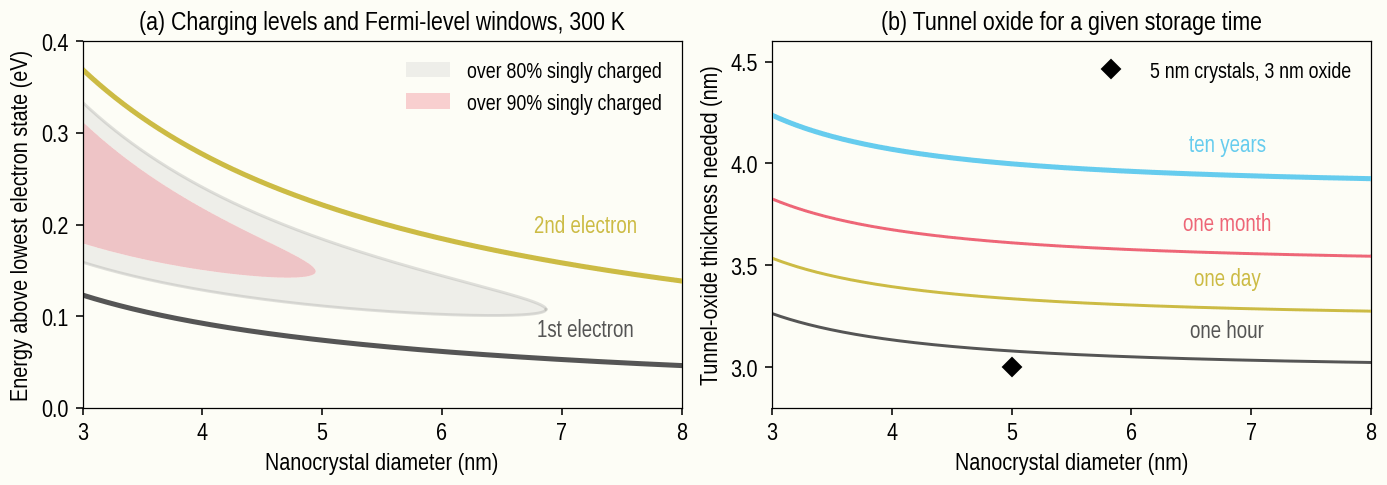

Suppose we want a memory that stores one electron in over 90% of its silicon nanocrystals, and keeps nine tenths of those electrons for ten years at room temperature. The Fermi level may wander by 0.03 eV either way.

Start on the left, in the pink region. Its height is the room the Fermi level has, and at the tip, just short of 5 nm, there is none. Move left until the region is 0.06 eV tall. A diameter of 4 nm does it, with a little to spare. Aim the Fermi level midway between the two charging curves.

Now carry 4 nm across to the right panel and up to the blue curve: about 4.1 nm of oxide. That is under 0.1 nm more than 5 nm crystals need: tighter confinement lifts the electron, lowering its barrier.

But that curve marks a mean lifetime of ten years, which leaves only 37% of the electrons. Losing just a tenth takes a lifetime nearly ten times longer. One month to ten years is a factor of about 120, yet those curves lie only 0.4 nm apart: each 0.1 nm buys a factor of about 3.3. So add 0.2 nm: choose 4.3 nm.

These are simple estimates for isolated spheres and a defect-free oxide, with rough barrier values. Test around this thickness, and include thicker films.